Blip orbitals: a wrong estimate of the kinetic-energy error and its repair

The local energy of a Slater-Jastrow function is built from the values, gradients and Laplacians of its orbitals. When a plane-wave orbital is replaced by a sum of cubic B-splines, or blips, each of the three acquires an error. The estimate attempted in Section 2 is wrong: it assumes that the kinetic energy converges as fast as the orbital values. Section 1 sets up what the wrong and the mended argument share.

1. The representation

We use Hartree atomic units and treat one orbital without a Jastrow factor. The grid is simple cubic with spacing h, and the periodic cell holds a whole number of grid intervals along each axis. In one dimension the blip is

f(u) = 1 − 3u²/2 + 3|u|³/4 for |u| ≤ 1,
f(u) = (2 − |u|)³/4 for 1 ≤ |u| ≤ 2,

and zero beyond. It has two continuous derivatives, with f(0) = 1, f(±1) = 1/4, f″(0) = −3 and f″(±1) = 3/2. Its third derivative jumps by 3/2, −6, 9, −6, 3/2 at u = −2, −1, 0, 1, 2. Four integrations by parts therefore give the transform

γ(q) = ∫ f(u) exp(−iqu) du = 3(3 − 4 cos q + cos 2q)/q⁴ = 24 sin⁴(q/2)/q⁴,   (1)

with γ(0) = 3/2.

Take one plane wave ψ(x) = exp(iGx), put q = Gh, and require |q| < π. Its blip representation is

φ(x) = Σₙ aₙ f(x/h − n), with aₙ = exp(iqn)/γ(q).

By the Poisson summation formula, Σₙ exp(iqn) f(x/h − n) equals Σₘ γ(q + 2πm) exp[i(q + 2πm)x/h], where n and m run over all integers. The factor sin⁴(q/2) in (1) has period 2π, so

φ(x) = Σₘ rₘ exp(iGₘx), Gₘ = G + 2πm/h, rₘ = [q/(q + 2πm)]⁴.   (2)

The term m = 0 is ψ with its coefficient unchanged. The other terms are the aliases. The waves in (2) are mutually orthogonal over one grid interval, so mean squares reduce to the sums

Sₚ(q) = Σₘ [q/(q + 2πm)]ᵖ, p even.

Start from the partial-fraction series Σₘ (q + 2πm)⁻² = 1/[4 sin²(q/2)] and differentiate it two, four and six times. With s = sin²(q/2) and w = q/[2 sin(q/2)], the results are

S₄ = w⁴(1 − 2s/3),
S₆ = w⁶(1 − s + 2s²/15),
S₈ = w⁸(1 − 4s/3 + 2s²/5 − 4s³/315).   (3)

For small q the defining sum gives Sₚ − 1 ≈ Cₚqᵖ, where Cₚ = 2ζ(p)/(2π)ᵖ and ζ is the Riemann zeta function. Thus 1/C₄ = 720, 1/C₆ = 30240 and 1/C₈ = 1.21 × 10⁶.

A second choice of coefficients makes the spline pass through ψ at the grid points. Three blips contribute at such a point, so the divisor γ(q) is replaced by

f(0) + 2f(1) cos q = 1 + (cos q)/2 = γ(q)S₄(q).

The interpolating spline is therefore φ/S₄, which differs from φ by a constant factor 1 + O(q⁴).

2. The wrong attempt

The quantity sought is the noise in the local kinetic energy T_L = −φ″/(2φ). For ψ itself this energy has the constant value T₀ = G²/2. For φ it depends on position and is complex. Let ⟨…⟩ be the average with weight |φ|², and define the noise σ by σ² = ⟨|T_L − ⟨T_L⟩|²⟩.

Step A. Write φ = ψ(1 + ε). By (2), the root-mean-square (rms) value of ε over a grid interval is

e₀ = √(S₈ − 1) ≈ √C₈ q⁴.   (4)

Step B (wrong). "The operator −(1/2)d²/dx² is linear and multiplies the wave by T₀, so it scales the wave and its error alike. Hence −φ″/2 = T₀ψ(1 + η), where η is of the same size as ε."

Step C. The quotient T_L = T₀(1 + η)/(1 + ε) would then have a relative error of that same size, which gives the estimate

σ_wrong = T₀e₀ ∝ h⁴.   (5, wrong)

Apply this to a silicon calculation with a cutoff of 15 Ry. The largest wave number is k_max = 3.87 bohr⁻¹, and the spacing is h = π/k_max = 0.811 bohr, or 0.429 Å. For the component G = k_max/2 along a grid axis, q = π/2 and T₀ = 51.0 eV. Equation (4) gives e₀ = 1.25 %, and (5) gives the wrong answer σ_wrong = 0.636 eV.

Suppose that σ/T₀ is to be brought down to 0.01, with h treated as continuously adjustable. The attempt concludes, again wrongly, that dividing h by 1.04 is enough.

3. The symptom

At a grid point T_L can be found without any series. The values of f and f″ listed above give

φ(nh) = aₙ[1 + (cos q)/2], φ″(nh) = −3aₙ(1 − cos q)/h².

Their quotient is

T_L(nh)/T₀ = 6(1 − cos q)/[q²(2 + cos q)] = 1 + q²/12 + O(q⁴).   (6)

At q = π/2 this is 12/π², an excess of 21.6 %, against the 1.25 % expected from (5). The divisor has cancelled from (6). The interpolating spline, whose value at the grid point has no error at all, thus has the same error in its local kinetic energy.

Refining the grid at fixed G = k_max/2 shows that the order of convergence is wrong as well:

Spacing | rms value error e₀ | T_L(nh)/T₀ − 1
π/k_max | 0.0125 | 0.216
π/(2k_max) | 4.44 × 10⁻⁴ | 0.0524
π/(4k_max) | 2.31 × 10⁻⁵ | 0.0129

The last halving divides the value error by 19.2, and this factor tends to 16 as h → 0. It divides the kinetic error by 4.06, and that factor tends to 4. An error that falls fourfold when h is halved is of second order, which contradicts Step C.

4. The faulty line

Step A is correct, and Step C inherits its error from Step B. The fault in Step B is to treat the error as a wave of wave number G. By (2) it consists of waves with wave numbers G + 2πm/h, which grow without bound as the grid is refined.

To see the effect in real space, let t be the fractional position within a grid interval, 0 ≤ t ≤ 1. The relative error is a function of t:

ε = Σ_{m≠0} rₘ exp(2πimt) = (q⁴/24)[1/30 − t²(1 − t)²] + O(q⁵).

The last form uses the Fourier series of the fourth Bernoulli polynomial. Since d/dx = (1/h)d/dt, the product rule applied to φ = ψ(1 + ε) gives

η = ε − (2i/q) dε/dt − (1/q²) d²ε/dt².   (7)

Step B amounts to keeping the first term of (7). The three terms are of order q⁴, q³ and q², so it keeps the smallest one as q → 0. The last term yields

T_L/T₀ − 1 = (q²/2)(t² − t + 1/6) + O(q³).   (8)

This is q²/12 at a grid point, in agreement with (6), and −q²/24 midway between grid points. The local kinetic energy carries a ripple with the period of the grid.

5. The mended derivation

The coefficients rₘ fall off as m⁻⁴, so (2) may be differentiated twice term by term. Each derivative multiplies alias m, relative to the main wave, by Gₘ/G = (q + 2πm)/q, and so removes one power from rₘ. The rms errors of the value, the first derivative and the second derivative, relative to 1, |G| and G², are

e₀ = √(S₈ − 1) ≈ √C₈ q⁴,
e₁ = √(S₆ − 1) ≈ √C₆ |q|³,
e₂ = √(S₄ − 1) ≈ √C₄ q².   (9)

At fixed G they scale as h⁴, h³ and h². Dividing φ by S₄ adds an error of order q⁴ to each, so the interpolating spline has the same three orders.

By orthogonality, the interval averages of |φ|², −φ*φ″ and |φ″|² are S₈, G²S₆ and G⁴S₄. It follows that ⟨T_L⟩ = T₀S₆/S₈ and ⟨|T_L|²⟩ = T₀²S₄/S₈. The shift of the mean and the noise are then

ΔT = ⟨T_L⟩ − T₀ = T₀(S₆/S₈ − 1) ≈ T₀C₆q⁶,   (10)

σ = T₀√(S₄/S₈ − S₆²/S₈²) ≈ T₀√C₄ q².   (11)

The closed forms hold for 0 < |q| < π and for either divisor. The approximate forms are their leading terms as q → 0. Equation (11) replaces (5): the noise scales as h² and the variance as h⁴. The ratio σ/σ_wrong behaves as √(C₄/C₈)/q² and diverges as the grid is refined, so no constant factor can rescue (5).

The mean behaves differently from the noise. The ripple (8) averages to zero, and because the aliases are orthogonal to the main wave, ΔT is quadratic in their amplitudes:

ΔT = Σ_{m≠0} rₘ²(Gₘ² − G²)/(2S₈).

Every term is positive, since |Gₘ| > |G| for |q| < π. The shift scales as h⁶, faster than the value error, so a convergence test on the mean kinetic energy does not reveal the h² ripple. The slip misjudges the mean too. Giving the aliases a kinetic energy of order T₀ would predict a shift of order T₀e₀² ∝ h⁸, and at q = π/2 the shift (10) is 8.32 times T₀e₀².

6. Three dimensions and whole orbitals

In three dimensions the basis function is the product f(x/h − n₁)f(y/h − n₂)f(z/h − n₃). At a given point each factor is nonzero for at most four values of its index, so 4³ = 64 blips supply the value, gradient and Laplacian of an orbital.

For a plane wave the divisor is the product of three one-dimensional divisors, and φ is the product of three functions of the form (2). Then T_L is a sum of three one-dimensional terms, which are independent under the weight |φ|². Their means add and so do their variances, and the orders h⁴, h³ and h² carry over. A factor with q = 0 is the constant 1, so the one-dimensional formulas apply unchanged to waves along a grid axis.

For an orbital ψ = Σ_G c_G exp(iGx) along such an axis, with every |Gh| < π, the blip coefficients are aₙ = Σ_G c_G exp(iGnh)/γ(Gh). Different G have no alias in common, so their mean squares add over the cell. The relative rms errors δ₀ of the value and δ₂ of the Laplacian, and the mean kinetic energy, are given by

δ₀² = Σ|c_G|²(S₈ − 1) / Σ|c_G|²,
δ₂² = Σ|c_G|²G⁴(S₄ − 1) / Σ|c_G|²G⁴,
⟨T_L⟩ = Σ|c_G|²G²S₆ / (2Σ|c_G|²S₈).   (12)

Each Sₚ is taken at q = Gh, with Sₚ(0) = 1. For a whole orbital the slip consists in replacing S₄ by S₈ in δ₂.

7. Size of the error at the silicon cutoff

With h = π/k_max, a component along an axis has q = πG/k_max. As G approaches k_max, the alias amplitude r₋₁ approaches 1. Since q is not small across the basis, the numbers below use the closed forms (3). At 15 Ry they are:

G/k_max | T₀ (eV) | σ_wrong (eV) | σ (eV) | σ/σ_wrong | ΔT (eV)
1/4 | 12.8 | 0.00567 | 0.310 | 54.7 | 1.32 × 10⁻⁴
1/2 | 51.0 | 0.636 | 5.57 | 8.77 | 0.0659
3/4 | 115 | 14.9 | 28.1 | 1.89 | 3.43

The attempt underestimates the noise in all three cases, and by the largest factor for the wave whose values are best represented. For G = k_max/2 the errors (9) of value, gradient and Laplacian are 1.25 %, 3.80 % and 12.1 %, while the mean kinetic energy is off by 0.129 %.

On the grid that the attempt selected for this component, σ/T₀ is 0.0996 instead of the intended 0.01. By (11), reaching the target requires dividing h by 3.07, not by 1.04. The number of coefficients on the three-dimensional grid then grows by a factor of 28.9, not 1.13.

The relative noise σ/T₀ at fixed G = k_max/2 is plotted on logarithmic axes against the factor by which the spacing π/k_max is divided. The closed form (11) approaches its leading term, of slope −2, while the slope of the wrong estimate (5) tends to −4, so the gap between them widens as the grid is refined. The wrong estimate crosses the target of 0.01 at a factor of 1.04, the true noise only at 3.07.

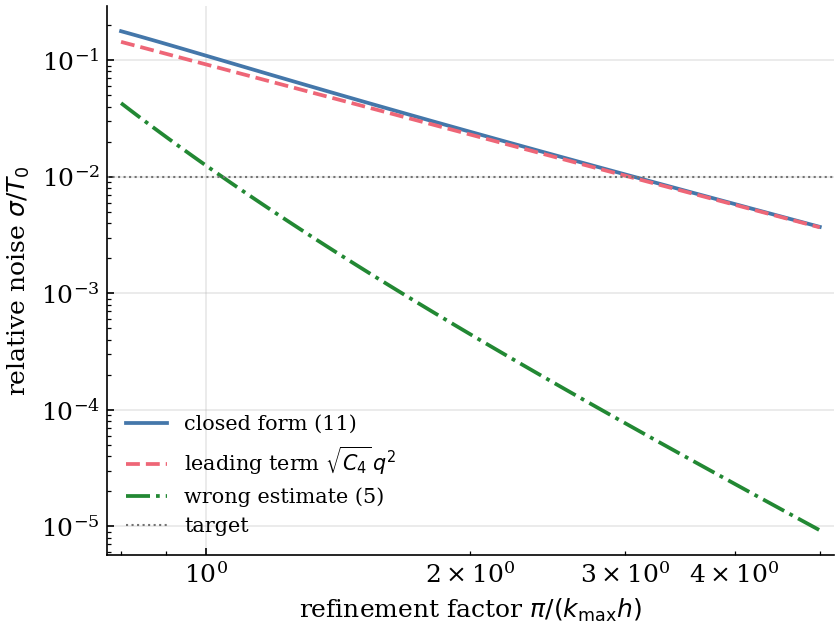

To size the error of a whole orbital at this cutoff, take a model that varies along one axis. It has an assumed period of 12 grid intervals and contains the waves G = 2πj/(12h) with integer |j| ≤ 5. Its coefficients are taken as c_G = exp[−G²/(2κ²)], with an assumed width κ = 1 bohr⁻¹. The following results belong to this model and are not properties of silicon.

The model's kinetic energy is 6.80 eV, and by (12) the blip representation raises it by 3.19 meV. The values are in error by δ₀ = 0.286 %, but the Laplacian is in error by δ₂ = 10.2 %, which is 35.8 times the value error. Halving h for the same orbital gives δ₀ = 0.00852 % and δ₂ = 1.98 %, so the ratio δ₂/δ₀ rises to 232.